# Best ion energy at fixed bias power

**Student:** The etch yield rises with ion energy. Why should I not put all my bias power into the highest energy I can reach?

**Lecturer:** Because at fixed power, more energy per ion means fewer ions. Compare two energies, four and nine times the threshold. With a yield proportional to $\sqrt E-\sqrt{E_{\rm th}}$, the step from $4E_{\rm th}$ to $9E_{\rm th}$ doubles the yield, since $3-1$ is twice $2-1$. The same step cuts the number of ions to $4/9$. The product is $8/9$, so the etch slows down.

**Student:** Then state the premises, so that I can see what that depends on.

**Lecturer:** Here they are, for hafnium dioxide in a BCl₃ plasma.

1. Singly charged ions strike the surface at normal incidence with one energy $E$. Their flux is $\Gamma_i$, in ions per area and time.
2. The yield $Y$ counts hafnium atoms removed per incident ion. Each takes its two oxygen atoms along, so the film keeps its composition. The yield is
$$Y(E)=A\left(\sqrt E-\sqrt{E_{\rm th}}\right)\quad (E\ge E_{\rm th}),\qquad Y=0\quad (E<E_{\rm th}),\tag{1}$$
with $A>0$ and $E_{\rm th}>0$ independent of $E$ and $\Gamma_i$.
3. The etch is ion-limited: neutrals from the plasma keep the surface fully covered. The removed hafnium flux is then $R=\Gamma_iY(E)$. There is no etching without ions, no deposition and no redeposition.
4. The ion power flux $P=\Gamma_iE$ is fixed, and $\Gamma_i$ can be set to $P/E$ at each energy considered.

**Student:** You say "ion power flux", but my knob says "bias power".

**Lecturer:** Let a fraction $\eta$ of the bias power $W$ reach a wafer of area $S$ as ion kinetic energy, and let the ions get all their energy from the bias. Then $P=\eta W/S$. If $\eta$ does not depend on $E$, fixed bias power means fixed $P$.

## Finding the maximum

**Student:** Fine. I substitute $\Gamma_i=P/E$ and get, above threshold,
$$R(E)=\frac{P}{E}\,A\left(\sqrt E-\sqrt{E_{\rm th}}\right)=AP\left(E^{-1/2}-\sqrt{E_{\rm th}}\,E^{-1}\right).\tag{2}$$

**Lecturer:** Now differentiate, term by term.

**Student:** The first term gives $-\tfrac12E^{-3/2}$. The second gives $+\sqrt{E_{\rm th}}\,E^{-2}$. Together,
$$\frac{dR}{dE}=\frac{AP}{2E^2}\left(2\sqrt{E_{\rm th}}-\sqrt E\right).\tag{3}$$
The bracket vanishes at $\sqrt E=2\sqrt{E_{\rm th}}$. Is the best energy twice the threshold?

**Lecturer:** The factor of two belongs to the square root. Squaring both sides gives
$$E_{\rm opt}=4E_{\rm th}.\tag{4}$$

**Student:** A zero slope could also be a minimum.

**Lecturer:** Read the sign in (3). The prefactor is positive. For $E_{\rm th}<E<4E_{\rm th}$ the bracket is positive and $R$ rises. For $E>4E_{\rm th}$ it is negative and $R$ falls. Below threshold $R=0$. So (4) is the one global maximum. Its height follows from (2):
$$R_{\max}=\frac{P}{4E_{\rm th}}\,A\left(2\sqrt{E_{\rm th}}-\sqrt{E_{\rm th}}\right)=\frac{AP}{4\sqrt{E_{\rm th}}}.\tag{5}$$

**Student:** Do the units work? There is a power in there and a square root of an energy.

**Lecturer:** $Y$ is a pure number, so $A$ has the unit of $1/\sqrt{\text{energy}}$. Then $A/\sqrt{E_{\rm th}}$ has the unit of $1/\text{energy}$. Multiplying by energy per area and time leaves atoms per area and time.

**Student:** I would like to see it without calculus.

**Lecturer:** Subtract (2) from (5) and use the common denominator $4\sqrt{E_{\rm th}}\,E$:
$$R_{\max}-R(E)=AP\,\frac{E-4\sqrt{E_{\rm th}}\sqrt E+4E_{\rm th}}{4\sqrt{E_{\rm th}}\,E}
=AP\,\frac{\left(\sqrt E-2\sqrt{E_{\rm th}}\right)^2}{4\sqrt{E_{\rm th}}\,E}\ge0.\tag{6}$$
The difference is a square over a positive number. It vanishes at $E=4E_{\rm th}$ and nowhere else.

**Student:** And what is the physical reading of that point?

**Lecturer:** Since $R=P\,Y/E$, you are maximizing the atoms removed per unit of ion energy. Look at the relative gain in yield per relative gain in energy:
$$\frac{E}{Y}\frac{dY}{dE}=\frac{\sqrt E}{2\left(\sqrt E-\sqrt{E_{\rm th}}\right)}.\tag{7}$$
A relative increase in energy costs an equal relative decrease in ion flux, to first order. The trade pays while (7) exceeds one, and it stops paying when (7) equals one. That condition reads $\sqrt E=2\sqrt E-2\sqrt{E_{\rm th}}$, which is (4) again.

## How sharp is the optimum?

**Student:** Suppose I do not know the threshold well. How much do I lose?

**Lecturer:** Divide (2) by (5) and write $x=\sqrt{E_{\rm th}/E}$, with $0<x\le1$:
$$\frac{R}{R_{\max}}=4x(1-x)=1-(1-2x)^2.\tag{8}$$
This is symmetric about $x=\tfrac12$. The values $x=\tfrac23$ and $x=\tfrac13$ therefore give the same rate, $8/9$ of the maximum. They correspond to $E=\tfrac94E_{\rm th}$ and $E=9E_{\rm th}$.

**Student:** And for a small error?

**Lecturer:** Put $E=4E_{\rm th}(1+\delta)$. Then $2x=(1+\delta)^{-1/2}=1-\delta/2+O(\delta^2)$, and (8) gives
$$\frac{R}{R_{\max}}=1-\frac{\delta^2}{4}+O(\delta^3).\tag{9}$$
The loss is of second order in the relative energy error.

## Objections to the premises

**Student:** My ions do not all have one energy. Could a clever mixture, some slow and some fast, beat your single energy?

**Lecturer:** Let the energies have a distribution with mean $\langle E\rangle$. Now $P=\Gamma_i\langle E\rangle$ and $R=\Gamma_i\langle Y\rangle$. The square in (6) says that every energy above threshold obeys
$$Y(E)\le\frac{A}{4\sqrt{E_{\rm th}}}\,E.\tag{10}$$
Below threshold $Y=0$, so (10) holds there too. Average it and multiply by $\Gamma_i$:
$$R=\Gamma_i\langle Y\rangle\le\frac{A}{4\sqrt{E_{\rm th}}}\,\Gamma_i\langle E\rangle=\frac{AP}{4\sqrt{E_{\rm th}}}.$$
No mixture beats (5). Equality requires that all ions which carry energy have $E=4E_{\rm th}$.

**Student:** So it is enough to set the mean energy to $4E_{\rm th}$?

**Lecturer:** No. Take a uniform distribution from $0$ to $8E_{\rm th}$, whose mean is $4E_{\rm th}$. With $w=E/E_{\rm th}$,
$$\frac{R}{R_{\max}}=\frac18\int_1^8\left(\sqrt w-1\right)dw=\frac{32\sqrt2-23}{24},$$
which is 0.927. The mean is right, yet the rate is below the maximum.

**Student:** Here is a stronger objection. In my reactor, the source sets the ion flux. When I raise the bias, $\Gamma_i$ stays put and the etch gets faster. That contradicts you.

**Lecturer:** It describes a different constraint. At fixed $\Gamma_i$, the rate $\Gamma_iY(E)$ rises with $E$ above threshold, and the power $\Gamma_iE$ rises as well. Premise 4 is then broken. You can combine the two limits: let the flux be at most $\Gamma_{\max}$ and the ion power flux at most $P$.

**Student:** Below $E_c=P/\Gamma_{\max}$ the flux limit binds, so the best rate is $\Gamma_{\max}Y(E)$. Above $E_c$ the power limit binds, and the best rate is $PY(E)/E$.

**Lecturer:** The first branch rises with energy above threshold. The second rises up to $4E_{\rm th}$ and falls beyond it. The two agree at $E_c$. Hence
$$E_{\rm best}=\max\left(4E_{\rm th},\,\frac{P}{\Gamma_{\max}}\right).\tag{11}$$
If the source can deliver $P/(4E_{\rm th})$, you are back at (4). If it cannot, the best choice is full flux, with all the allowed power spent on it.

At fixed ion power flux $P$ the rate peaks at $4E_{\rm th}$ and then falls, whereas at fixed ion flux $\Gamma_{\max}$ it keeps rising. Both rates are plotted against $E/E_{\rm th}$ in units of $R_{\max}$ from (5), for a source that can deliver only $\Gamma_{\max}=P/(6E_{\rm th})$. With both limits in force you get the lower of the two curves, so the best energy here is where they cross, at $6E_{\rm th}$.

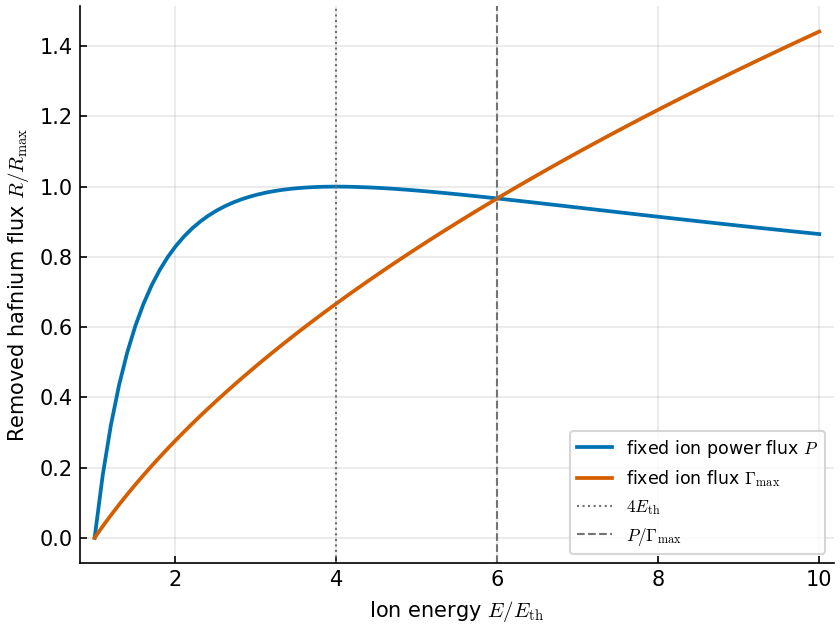

**Student:** Next, the neutrals. You assumed full coverage. If the neutrals run short, does the best energy move?

**Lecturer:** Let a fraction $\theta$ of the surface be covered, and let the removed flux be $\theta J$ with $J=\Gamma_iY$. Neutrals arrive with flux $\Gamma_n$ and stick to the bare part with probability $s$. Each removed hafnium atom, with its oxygen, uses up $\nu$ of them. In steady state, supply equals consumption:
$$s\Gamma_n(1-\theta)=\nu J\theta .$$
With $K=s\Gamma_n/\nu$ this gives $\theta=K/(K+J)$, and so
$$R=\frac{KJ}{K+J},\qquad \frac{dR}{dJ}=\frac{K^2}{(K+J)^2}>0.\tag{12}$$

**Student:** So $R$ grows with $J$, whatever $K$ is.

**Lecturer:** Yes, and if $K$ does not depend on $E$ or $\Gamma_i$, the energy that maximizes $J$ also maximizes $R$. The optimum stays at $4E_{\rm th}$. The height changes: insert $J_{\max}=AP/(4\sqrt{E_{\rm th}})$ into (12). The relative shortfall from (5) is $J_{\max}/(K+J_{\max})$, and it tends to zero as $K/J_{\max}$ grows. That limit is the ion-limited regime.

**Student:** One more. Suppose the plasma potential gives each ion an energy $E_0$ that my bias supply does not pay for.

**Lecturer:** Then the bias pays for $E-E_0$ per ion, and the fixed quantity is $P_b=\Gamma_i(E-E_0)$. Take $0\le E_0<E_{\rm th}$, with $E_0$ independent of $\Gamma_i$. The rate becomes
$$R=AP_b\,\frac{\sqrt E-\sqrt{E_{\rm th}}}{E-E_0}.$$
Differentiate with respect to $q=\sqrt E$. The numerator of the derivative is
$$q^2-E_0-2q\left(q-\sqrt{E_{\rm th}}\right)=-\left(q^2-2q\sqrt{E_{\rm th}}+E_0\right).$$
Its zeros are $q=\sqrt{E_{\rm th}}\pm\sqrt{E_{\rm th}-E_0}$. For $q\ge\sqrt{E_{\rm th}}$ it is positive up to the larger zero and negative after it. The maximum is therefore at
$$\sqrt{E_{\rm opt}}=\sqrt{E_{\rm th}}+\sqrt{E_{\rm th}-E_0}.\tag{13}$$

**Student:** With $E_0=0$ that is $2\sqrt{E_{\rm th}}$, as before. With $E_0>0$ the best energy drops below $4E_{\rm th}$.

**Lecturer:** Right. So (4) belongs to the power that the ions carry in total, and (13) to the part that the bias supplies.

## Numbers for a hafnium dioxide layer

**Student:** Let me try it on a layer of hafnium dioxide in a BCl₃ plasma. I have 100 W of bias power on a wafer of 300 mm diameter, and 5 nm of oxide to remove.

**Lecturer:** We treat a model layer under premises 1 to 4, with these assumed parameters:

- fraction of bias power carried to the wafer by ions: $\eta=$ 0.7
- threshold energy: $E_{\rm th}=$ 25 eV
- yield coefficient: $A=$ 0.02 $\mathrm{eV^{-1/2}}$
- hafnium atoms per volume of oxide: $n=$ 2.7 × 10²² $\mathrm{cm^{-3}}$

The source is also assumed to supply each ion flux that we need. Start with the power flux.

**Student:** The wafer area is 707 cm², so $P=\eta W/S$ is 0.0990 W/cm². The best energy is $4E_{\rm th}=$ 100 eV. The ion flux there is $P/(4E_{\rm th})=$ 6.18 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.

**Lecturer:** And the removed flux, from (5)?

**Student:** $AP/(4\sqrt{E_{\rm th}})=$ 6.18 × 10¹⁴ $\mathrm{cm^{-2}\,s^{-1}}$. To get a speed, I divide by the hafnium atoms per volume: $v=R/n$ is 0.229 nm/s. The layer is gone after $d/v=$ 21.8 s.

**Lecturer:** Now compare with the two energies on either side that (8) pairs up, at the same power.

| Ion energy (eV) | Ion flux ($\mathrm{cm^{-2}\,s^{-1}}$) | Hf atoms per ion | Etch rate (nm/s) |
|---|---|---|---|
| 56.25 | 1.10 × 10¹⁶ | 0.0500 | 0.203 |
| 100 | 6.18 × 10¹⁵ | 0.100 | 0.229 |
| 225 | 2.75 × 10¹⁵ | 0.200 | 0.203 |

**Student:** The first row has the most ions and the last has the highest yield. Both lose to the middle row, and by the same amount. But is full coverage a fair premise here?

**Lecturer:** Test it with (12). For an assumed neutral capacity $K=$ 5 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$, the coverage at the optimum is 0.988, and the rate falls short of (5) by 1.2 %. The best energy remains 100 eV, because $R$ in (12) increases with $J$.